# Paramagnetic diffuse neutron scattering: Ho₂Ti₂O₇, ground doublet versus full $J=8$ multiplet

## Question

Unpolarised neutrons scatter from $N$ uncorrelated moments with no applied field.

(a) Derive, by two methods, the diffuse cross-section
$$\frac{d\sigma}{d\Omega}=\frac23\,N(\gamma r_0)^2\left[\frac{g f(Q)}{2}\right]^2J(J+1)\,e^{-2W}.\tag{1}$$
For a spin-only ion, $J=S$.

(b) Find what replaces $J(J+1)$ when the ground doublet alone is populated and observed.

(c) Compute the $Q\to0$ intercepts per Ho ion, and interpret a reading of 4.85 barn/sr.

## Conventions and model

- The neutron moment is $\boldsymbol\mu_n=-\gamma\mu_N\boldsymbol\sigma$, with $\gamma=$ 1.913, Pauli matrices $\boldsymbol\sigma$ and $\mu_N=e\hbar/2m_p$. The ionic moment is $-g\mu_B\mathbf J$, with $\mathbf J$ dimensionless. SI units are used, and $r_0=\mu_0e^2/4\pi m_e$.
- The momentum transferred to the sample is $\hbar\mathbf Q$, and $\hat{\mathbf Q}=\mathbf Q/Q$. Energy transfers are small compared with the neutron energy, so $k'/k=1$ and $\mathbf Q$ is fixed while final states are summed.
- Within the multiplet, the magnetisation of an ion is proportional to $\mathbf J$ with an isotropic form factor $f(Q)$, $f(0)=1$.
- The part of the scattering that leaves the lattice state unchanged is counted. For a large harmonic crystal, each factor $e^{i\mathbf Q\cdot\mathbf u}$ of an ionic displacement $\mathbf u$ is then replaced by its thermal mean $e^{-W}$, with $2W=\langle(\mathbf Q\cdot\mathbf u)^2\rangle$ equal for all ions.

Charge balance in Ho₂Ti₂O₇ with Ti⁴⁺ and O²⁻ gives Ho³⁺, with ten $4f$ electrons. Hund's rules give $S=2$, $L=6$, $J=8$, and the Landé formula gives
$$g=1+\frac{J(J+1)+S(S+1)-L(L+1)}{2J(J+1)},$$
which equals 1.25.

Two cases are compared.

- **Full multiplet:** all $2J+1$ states are equally populated, and transitions among all of them are counted.
- **Ground doublet:** the assumed model has the states $|{\pm J}\rangle$ along a local axis $\mathbf n$, equally populated. The axes are the four cube diagonals, with $N/4$ ions on each. The energy window accepts transitions within the doublet.

Both routes use the first Born approximation,
$$\frac{d\sigma}{d\Omega}=\left(\frac{m_n}{2\pi\hbar^2}\right)^2\sum_{i,f}p_i\,|\langle f|V(\mathbf Q)|i\rangle|^2,\qquad V(\mathbf Q)=\int V(\mathbf r)\,e^{i\mathbf Q\cdot\mathbf r}\,d^3r,\tag{2}$$
where $i,f$ include the neutron spin and $p_i$ is the initial population.

## Route A: Maxwell's equations and operator traces

**Step 1: interaction.** Without free currents, $\nabla\cdot\mathbf B=0$ and $\nabla\times\mathbf H=0$. In Fourier space $\mathbf H(\mathbf Q)$ is therefore parallel to $\mathbf Q$, and $\mathbf B(\mathbf Q)$ is perpendicular to it. From $\mathbf B=\mu_0(\mathbf H+\mathbf M)$,
$$\mathbf B(\mathbf Q)=\mu_0\left[\mathbf M-\hat{\mathbf Q}(\hat{\mathbf Q}\cdot\mathbf M)\right]\equiv\mu_0\mathbf M_\perp .$$
With $\mathbf A=\sum_j\mathbf J_je^{i\mathbf Q\cdot\mathbf R_j}$, the magnetisation is $\mathbf M(\mathbf Q)=-g\mu_Bf e^{-W}\mathbf A$. Hence $V=-\boldsymbol\mu_n\cdot\mathbf B$ becomes
$$V(\mathbf Q)=-\mu_0\gamma\mu_N\,g\mu_B\,f e^{-W}\,\boldsymbol\sigma\cdot\mathbf A_\perp .$$

**Step 2: scattering length.** Setting $m_n=m_p$,
$$\frac{m_n}{2\pi\hbar^2}\,\mu_0\gamma\mu_N\,g\mu_B=\frac{g\gamma}{2}\,\frac{\mu_0e^2}{4\pi m_e}=\frac{g\gamma r_0}{2}.\tag{3}$$
Keeping the mass ratio would raise the cross-section by 0.28 percent.

**Step 3: neutron spin.** For an unpolarised beam, $\frac12\mathrm{Tr}\,\sigma_\alpha\sigma_\beta=\delta_{\alpha\beta}$. Summing over final states gives
$$\frac{d\sigma}{d\Omega}=(\gamma r_0)^2\left[\frac{gf}{2}\right]^2e^{-2W}\sum_{\alpha\beta}(\delta_{\alpha\beta}-\hat Q_\alpha\hat Q_\beta)\langle A_\alpha^\dagger A_\beta\rangle .\tag{4}$$

**Step 4: full multiplet.** For $i\ne j$ the average factorises, $\langle J_{i\alpha}J_{j\beta}\rangle=\langle J_{i\alpha}\rangle\langle J_{j\beta}\rangle=0$. On one site the density matrix is proportional to the identity, hence rotationally invariant, so $\langle J_\alpha J_\beta\rangle=C\delta_{\alpha\beta}$. Taking the trace gives $3C=J(J+1)$. Thus
$$\langle A_\alpha^\dagger A_\beta\rangle=\frac{N J(J+1)}{3}\,\delta_{\alpha\beta}.$$
Since $\sum_{\alpha\beta}(\delta_{\alpha\beta}-\hat Q_\alpha\hat Q_\beta)\delta_{\alpha\beta}=2$, equation (4) becomes (1).

**Step 5: ground doublet.** Let $P$ project on $|{\pm J}\rangle$. Components of $\mathbf J$ perpendicular to $\mathbf n$ change the quantum number along $\mathbf n$ by one, whereas the two states differ by $2J$. Hence $P\mathbf JP=J\tau\,\mathbf n$, where $\tau$ is $+1$ on one state and $-1$ on the other. Its mean is zero, so the terms between different sites again vanish. One ion contributes
$$J^2\left[1-(\hat{\mathbf Q}\cdot\mathbf n)^2\right].$$
The mean of $n_\alpha n_\beta$ over the four cube diagonals is $\delta_{\alpha\beta}/3$, so the mean contribution is $\frac23J^2$ for every direction of $\mathbf Q$. In (1),
$$J(J+1)\ \longrightarrow\ J^2,\qquad \frac{\text{doublet}}{\text{multiplet}}=\frac{J}{J+1}=\frac89 .\tag{5}$$

**Step 6: where the missing ninth goes.** Keep the doublet populations but admit all final states of the multiplet. In $|{\pm J}\rangle$ the two transverse squares sum to $J(J+1)-J^2=J$, so each has mean $J/2$. One ion then contributes
$$J^2\left[1-(\hat{\mathbf Q}\cdot\mathbf n)^2\right]+\frac J2\left[1+(\hat{\mathbf Q}\cdot\mathbf n)^2\right],$$
whose mean over the four axes is $\frac23J^2+\frac23J=\frac23J(J+1)$. The missing ninth lies in transitions from $|{\pm J}\rangle$ to $|{\pm(J-1)}\rangle$.

How does the scattering of a single ion depend on the angle between $\mathbf Q$ and its local axis $\mathbf n$? The plot shows its contribution to the sum in (4) for $J=$ 8, with the doublet populated and either final states within the doublet or all final states admitted, and for the full multiplet. With $\mathbf Q$ along $\mathbf n$ the scattering within the doublet vanishes and only the transitions out of it remain, with a contribution of 8; both doublet curves rise as $\mathbf Q$ turns away from $\mathbf n$, while the full multiplet gives 48 at every angle.

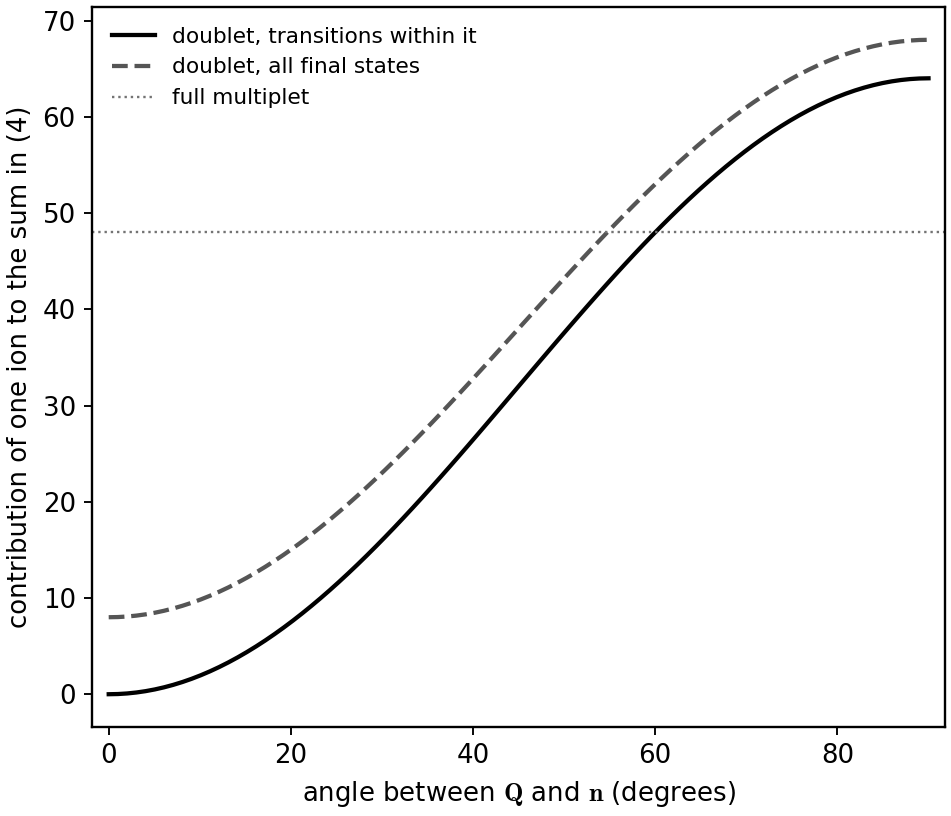

## Route B: dipole field, spin flips and partition function

**Step 1: interaction.** A neutron at $\mathbf r$ from a point moment $\mathbf m$ has the energy
$$V(\mathbf r)=-\frac{\mu_0}{4\pi r^3}\left[3(\boldsymbol\mu_n\cdot\hat{\mathbf r})(\mathbf m\cdot\hat{\mathbf r})-\boldsymbol\mu_n\cdot\mathbf m\right]-\frac{2\mu_0}{3}\,\boldsymbol\mu_n\cdot\mathbf m\,\delta(\mathbf r).$$
The integral over angles is done first:
$$\int e^{i\mathbf Q\cdot\mathbf r}(3\hat r_\alpha\hat r_\beta-\delta_{\alpha\beta})\,d\Omega_r=-4\pi j_2(Qr)\,(3\hat Q_\alpha\hat Q_\beta-\delta_{\alpha\beta}).$$
Because $j_2(x)/x=-\frac{d}{dx}[j_1(x)/x]$, and $j_1(x)/x$ falls from $1/3$ at $x=0$ to zero at infinity, the radial integral is $\int_0^\infty j_2(x)\,dx/x=1/3$. Adding the contact term,
$$V(\mathbf Q)=\frac{\mu_0}{3}\left[3(\boldsymbol\mu_n\cdot\hat{\mathbf Q})(\mathbf m\cdot\hat{\mathbf Q})-\boldsymbol\mu_n\cdot\mathbf m\right]-\frac{2\mu_0}{3}\boldsymbol\mu_n\cdot\mathbf m$$
$$=-\mu_0\left[\boldsymbol\mu_n\cdot\mathbf m-(\boldsymbol\mu_n\cdot\hat{\mathbf Q})(\mathbf m\cdot\hat{\mathbf Q})\right].$$

**Step 2: spin flips.** Put $z$ along $\mathbf Q$. Superposing the dipoles of all ions, with $\mathbf A$ the phased sum $\sum_j\mathbf J_je^{i\mathbf Q\cdot\mathbf R_j}$, gives
$$V(\mathbf Q)=-\mu_0\gamma\mu_N\,g\mu_B\,fe^{-W}(\sigma_xA_x+\sigma_yA_y).$$
With $\sigma_\pm=(\sigma_x\pm i\sigma_y)/2$ and $A_\pm=A_x\pm iA_y$, the bracket is $\sigma_+A_-+\sigma_-A_+$. Each term flips the neutron spin. Half the neutrons start up and half down, so the required average is
$$\tfrac12\langle A_+^\dagger A_++A_-^\dagger A_-\rangle=\langle A_x^\dagger A_x\rangle+\langle A_y^\dagger A_y\rangle .\tag{6}$$
By (2), its prefactor is $(g\gamma r_0/2)^2f^2e^{-2W}$, where $m_n=m_p$ and the definitions of $\mu_N$, $\mu_B$ and $r_0$ have been inserted.

**Step 3: fluctuations from a partition function.** Write $A_\alpha=C_\alpha+iS_\alpha$, with $C_\alpha=\sum_jJ_{j\alpha}\cos\mathbf Q\cdot\mathbf R_j$ and $S_\alpha$ the same with sines. These commute, so $\langle A_\alpha^\dagger A_\alpha\rangle=\langle C_\alpha^2\rangle+\langle S_\alpha^2\rangle$.

Add the trial energy $-k_BT\,x\,C_\alpha$ to the degenerate manifold. For independent ions $\ln Z=\sum_j\ln z_j(x\cos\mathbf Q\cdot\mathbf R_j)$, where $z_j$ is the one-ion partition function. Each $z_j$ is even, so $\langle C_\alpha\rangle=0$ at $x=0$, and
$$\langle C_\alpha^2\rangle=\left.\frac{\partial^2\ln Z}{\partial x^2}\right|_0=\sum_j\kappa_{j\alpha}\cos^2\mathbf Q\cdot\mathbf R_j,\qquad \kappa_{j\alpha}=(\ln z_j)''(0).$$
The sine field gives the same with $\sin^2$. The phases drop out: $\langle A_\alpha^\dagger A_\alpha\rangle=\sum_j\kappa_{j\alpha}$.

**Step 4: full multiplet.** For every field direction,
$$z(x)=\sum_{m=-J}^{J}e^{mx}=\frac{\sinh[(J+\frac12)x]}{\sinh(x/2)},$$
$$\ln z=\ln(2J+1)+\frac{x^2}{6}\left[\left(J+\tfrac12\right)^2-\tfrac14\right]+\dots$$
Thus $\kappa=J(J+1)/3$. The two transverse components in (6) give $2NJ(J+1)/3$, which with its prefactor is (1).

**Step 5: ground doublet.** With $C_\alpha$ and $S_\alpha$ projected on the doublet, $z_j(x)=2\cosh(Jn_{j\alpha}x)$ and $\kappa_{j\alpha}=J^2n_{j\alpha}^2$. The mean over the four diagonals is $J^2/3$ along any direction, so (6) gives $2NJ^2/3$, in agreement with (5).

## Intercept and effective moment

As $Q\to0$, $f\to1$ and $W\to0$. Let $I_0$ be the extrapolated diffuse cross-section per ion, and $\mu_{\rm eff}=g\sqrt{J(J+1)}$ in units of $\mu_B$. Equation (1) gives
$$I_0=\frac{(\gamma r_0)^2}{6}\,\mu_{\rm eff}^2,\qquad \mu_{\rm eff}=\frac{\sqrt{6I_0}}{\gamma r_0}.\tag{7}$$
Here $(\gamma r_0)^2=$ 0.291 barn. For the doublet, (7) returns the apparent moment $gJ$.

| Case | $I_0$ (barn/sr per Ho) | Moment from (7) ($\mu_B$) |
|---|---|---|
| Full multiplet | 5.45 | 10.6 |
| Ground doublet | 4.84 | 10.0 |

The reading of 4.85 barn/sr gives 10.0 $\mu_B$. Within this model it matches the doublet with its restricted energy window. Inserting it in (7) and calling the result $g\sqrt{J(J+1)}$ would underestimate the multiplet's effective moment.

## What each route assumes

**Both routes** assume the Born approximation, an unpolarised beam, $k'/k=1$ at fixed $\mathbf Q$, $m_n=m_p$, an isotropic form factor, a harmonic lattice left in its initial state, and independent ions with zero mean moment. The doublet result also assumes pure $|{\pm J}\rangle$ states and equal numbers of ions on the four axes.

**Route A** takes the interaction from the magnetostatic Maxwell equations. Its statistics need the one-ion density matrix: proportional to the identity for the multiplet, and to $P$ for the doublet. It needs no degeneracy between initial and final states, which is why Step 6 can include transitions out of the doublet.

**Route B** takes the interaction from the point-dipole field with its contact term, and superposes such dipoles. Its statistics need thermal equilibrium and a degenerate manifold, on which the curvature of $\ln Z$ equals the variance of the probed component. It therefore covers the full multiplet without splitting and the projected doublet. The open window of Route A, Step 6, lies outside it when the levels are split, because the transverse components then connect states of different energy.